# Why is the steady gallium fraction in an ion-milled surface 1/Y, and when is it reached?

I am modelling the removal of a chromium mask absorber with a 30 keV gallium beam. The steady gallium fraction at the surface is supposed to be $1/Y$, where $Y$ is the sputter yield. Why do the ion range and the beam current not appear? What dose does it take to get there? And what happens for a yield near 1, a thin film, or gallium that diffuses or sputters preferentially?

---

**Answer**

The value $1/Y$ follows from counting atoms. Range, current and diffusion set how soon it is reached and how much gallium is stored below the surface.

## Premises and the balance

A flat, initially pure chromium target receives a uniform, constant ion flux $J$, so the dose is $\Phi=Jt$. Depth $x$ is measured from the moving surface. The gallium atomic fraction is $c(x,t)$, with surface value $c_s$.

1. Every ion comes to rest in the solid. A fraction $F(x)$, fixed in time, stops between the surface and depth $x$.
2. Each ion sputters a constant number $Y>1$ of atoms, **gallium and chromium counted together**. Atoms leave by no other route.
3. The sputtered flux has the composition of the surface.
4. Both species occupy the volume $1/n$ per atom, and the solid expands along $x$ to make room for implanted atoms.

The stored gallium per unit area, $N$, obeys $dN/d\Phi=1-Yc_s$. In a steady state, therefore,

$$\boxed{c_s=\frac1Y}$$

Each ion then removes one gallium atom and $Y-1$ chromium atoms. The surface recedes relative to the deep bulk at $v=(Y-1)J/n$.

## Dimensional analysis

Let $R$ be the mean stopping depth and $K$ a constant interdiffusion coefficient. The five quantities $J,n,R,K,t$ contain three dimensions: length, time and number of atoms. They form two groups,

$$\theta=\frac{\Phi}{nR},\qquad \delta=\frac{nK}{JR}.$$

The beam energy enters through $Y$ and the stopping profile. For $K=0$, a steady state has no group left that contains $J$ or $R$. The balance above removes $\delta$ and the profile shape from the steady $c_s$ as well. Take $K=0$ until the section on diffusion.

## The transient

By premise 4, material at depth $x$ approaches the surface at the speed

$$u(x)=\frac Jn\,[Y-F(x)].$$

Chromium has no source, so $\partial_t(1-c)=\partial_x[u(1-c)]$. Since $u$ does not depend on time, $u(1-c)$ is constant along each path $dx/dt=-u$. Following the layer that starts at depth $x_0$ to the surface gives

$$c_s=\frac{F(x_0)}{Y},\qquad \Phi=n\int_0^{x_0}\frac{dx}{Y-F(x)}.\tag{1}$$

As $\Phi\to\infty$, $x_0\to\infty$ and $F(x_0)\to1$, so $c_s$ rises monotonically to $1/Y$ for any stopping profile. The same invariant gives the steady depth profile

$$c_0(x)=\frac{1-F(x)}{Y-F(x)}.$$

Now assume the model profile $F=1-e^{-\xi}$, with $\xi=x/R$. Integrating (1) and eliminating $x_0$ gives

$$c_s=\frac{e^{(Y-1)\theta}-1}{Ye^{(Y-1)\theta}-1}.\tag{2}$$

Integrating $c_0$ over depth gives the steady store,

$$N=nR\Lambda,\qquad \Lambda=\ln\frac{Y}{Y-1}.$$

## Small and large dose

Expanding (2) in $\theta$, and then in $e^{-(Y-1)\theta}$, gives

$$c_s\simeq\theta-\frac{Y+1}{2}\theta^2\qquad(Y\theta\ll1),$$

$$c_s\simeq\frac1Y-\frac{Y-1}{Y^2}\,e^{-(Y-1)\theta}\qquad\big((Y-1)\theta\gg1\big).$$

The initial slope is independent of the yield. The line $c_s=\theta$ meets the plateau at the crossover dose $\Phi_\times=nR/Y$.

The surface fraction $c_s$ from (2), with $K=0$, is plotted against the reduced dose $\theta$ for the assumed yields $Y$ = 1.2, 2, 4 and 10. All four curves start along $c_s=\theta$ and level off at their own $1/Y$, so a larger yield gives a lower plateau and reaches it at a smaller dose. For $Y$ = 4 the two asymptotes are drawn as well; they meet at $\theta$ = 0.25, where the full curve has reached 60% of its plateau.

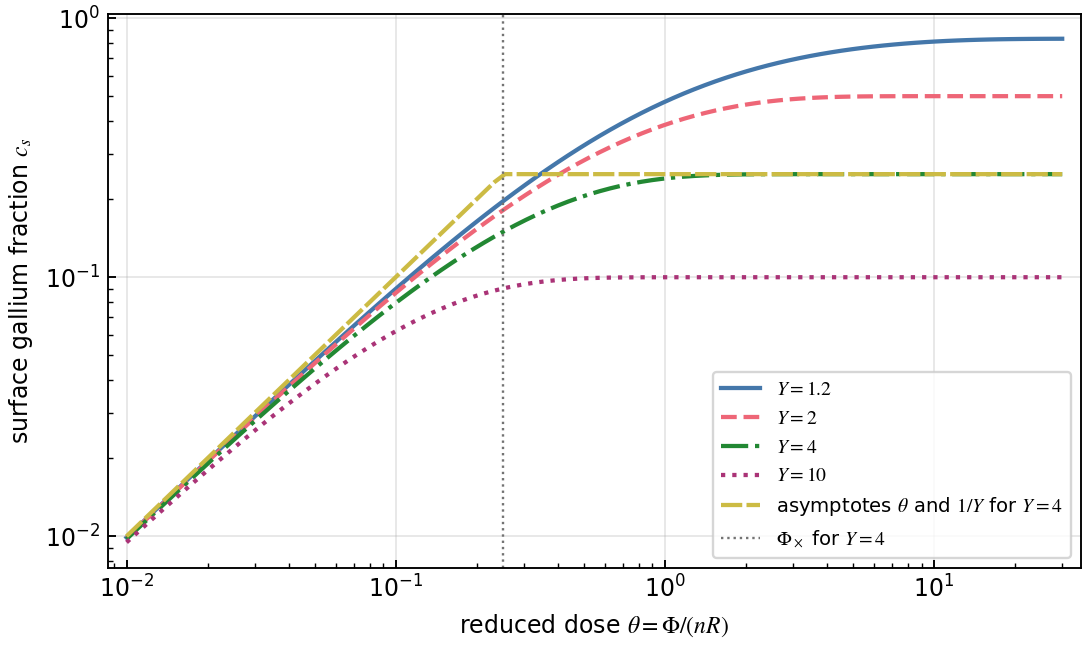

## Large yield and yield near 1

By (2), the surface reaches a fraction $q$ of its plateau at $\Phi_q=nR\theta_q$, where

$$\theta_q=\frac{1}{Y-1}\ln\frac{Y-q}{Y(1-q)}.\tag{3}$$

For $Y\gg1$, with $\ell=-\ln(1-q)$,

$$\theta_q\simeq\frac{\ell}{Y}+\frac{\ell-q}{Y^2},\qquad \Lambda\simeq\frac1Y+\frac1{2Y^2}.$$

The recession at that dose, $(Y-1)R\theta_q$, tends to $\ell R$, independent of the yield.

For $\epsilon=Y-1\ll1-q$,

$$\theta_q\simeq\frac{q}{1-q}-\frac{q(2-q)}{2(1-q)^2}\,\epsilon,\qquad \Lambda\simeq-\ln\epsilon+\epsilon.$$

As $Y\to1$ the dose $\Phi_q$ stays finite, while the milling speed vanishes and the steady store diverges logarithmically. For small $\epsilon$ the deficit $1-Yc_s=\epsilon/(Ye^{\epsilon\theta}-1)$ falls as $1/(1+\theta)$ while $\epsilon\theta\ll1$. It crosses over to exponential decay near $\theta=1/\epsilon$.

## Thin and thick films

Let the chromium have thickness $d$ and lie on a substrate with the same $n$ and $F$. The film is cleared when $x_0=d$. By (1), the surface fraction is then $(1-e^{-d/R})/Y$ and the dose is

$$\Phi_c=\frac{nR}{Y-1}\ln\frac{(Y-1)e^{d/R}+1}{Y}.\tag{4}$$

Its limits are

$$\Phi_c\simeq\frac{nd}{Y}\left(1+\frac{d}{2YR}\right)\quad(d\ll R),\qquad \Phi_c\simeq\frac{n(d-R\Lambda)}{Y-1}\quad(d\gg R).$$

A thin film is gone before gallium builds up, so it loses $Y$ chromium atoms per ion. A thick film approaches $Y-1$. The two straight asymptotes cross at $d_\times=Y\Lambda R$.

## Slow and fast diffusion

Return to the semi-infinite target. In the steady state, the gallium flux toward the surface at depth $x$, $nuc+nK\,\partial_xc$, equals the implantation rate beyond that depth, $J(1-F)$. With a prime for $d/d\xi$,

$$\delta\,c'+(Y-1+e^{-\xi})\,c=e^{-\xi},\qquad c(0)=\frac1Y.\tag{5}$$

For small $\delta$, one iteration gives $c\simeq c_0-\delta\,c_0'/(Y-F)$. The boundary value is restored in a layer whose width and amplitude are both of order $\delta$, which changes $N$ at order $\delta^2$. Using $1/(Y-F)=(1-c_0)/(Y-1)$ to integrate the correction,

$$\frac{N}{nR}\simeq\Lambda+\frac{2Y-1}{2Y^2(Y-1)}\,\delta.$$

For large $\delta$, integrate (5) over all depths:

$$(Y-1)\frac{N}{nR}=1+\frac{\delta}{Y}-\int_0^\infty e^{-\xi}c\,d\xi.$$

By (5), $c'$ is of order $1/\delta$, so the last integral tends to $1/Y$ and

$$\frac{N}{nR}\simeq\frac{\delta}{Y(Y-1)}+\frac1Y.$$

The leading terms of the two regimes are equal at $\delta_\times=Y(Y-1)\Lambda$. Far beyond it, the store grows in proportion to $K/J$, while the steady surface fraction remains $1/Y$.

## Partial retention and preferential sputtering

Relax premises 1 and 3. Let a fraction $\eta$ of the ions be retained, and let a surface gallium atom be $r$ times as likely to be sputtered as a chromium atom. With $Y$ the steady total yield, the balance becomes

$$\eta=Y\,\frac{rc_s}{rc_s+1-c_s},$$

so that

$$c_s=\frac{1}{1+r/r_\times},\qquad r_\times=\frac{\eta}{Y-\eta}.$$

For $r\ll r_\times$, $c_s\simeq1-r/r_\times$. For $r\gg r_\times$, $c_s\simeq(r_\times/r)(1-r_\times/r)$. At the crossover $r=r_\times$ the surface is half gallium, and $r=1$ gives $c_s=\eta/Y$.

## Numbers for a model chromium absorber

For the 30 keV beam, assume $Y$ = 4, $R$ = 10 nm, $n$ = 8 × 10²² cm⁻³, $d$ = 70 nm, and a current density of 0.01 A/cm² of singly charged ions. The results belong to this model. The table uses $q$ = 0.9, $K=0$ and $\eta=r=1$, and adds three other assumed yields.

| $Y$ | Steady $c_s$ | $\Phi_q$ (cm⁻²) | Recession at $\Phi_q$ (nm) | Steady $N$ (cm⁻²) |
|---|---|---|---|---|
| 1.2 | 0.833 | 3.67 × 10¹⁷ | 9.16 | 1.43 × 10¹⁷ |
| 2 | 0.500 | 1.36 × 10¹⁷ | 17.0 | 5.55 × 10¹⁶ |
| 4 | 0.250 | 5.46 × 10¹⁶ | 20.5 | 2.30 × 10¹⁶ |
| 10 | 0.100 | 1.96 × 10¹⁶ | 22.1 | 8.43 × 10¹⁵ |

For $Y$ = 4:

- **Dose.** The surface recedes at 23.4 nm/s. The crossover dose is 2.00 × 10¹⁶ cm⁻², delivered in 0.320 s.
- **Diffusion.** The crossover $\delta_\times$ = 3.45 corresponds to $K$ = 2.69 × 10⁻¹² cm²/s.
- **Preferential sputtering.** With full retention, $r_\times$ = 0.333. An assumed $r$ = 2 lowers the steady fraction from 0.250 to 0.143.
- **Thickness.** The film is thicker than $d_\times$ = 11.5 nm. With $K=0$ and $\eta=r=1$, equation (4) gives a clearing dose of 1.79 × 10¹⁷ cm⁻², which is 1.28 times the value $nd/Y$ obtained by counting every sputtered atom as chromium. This dose exceeds $\Phi_q$, and the last chromium leaves a surface whose gallium fraction is 0.2498.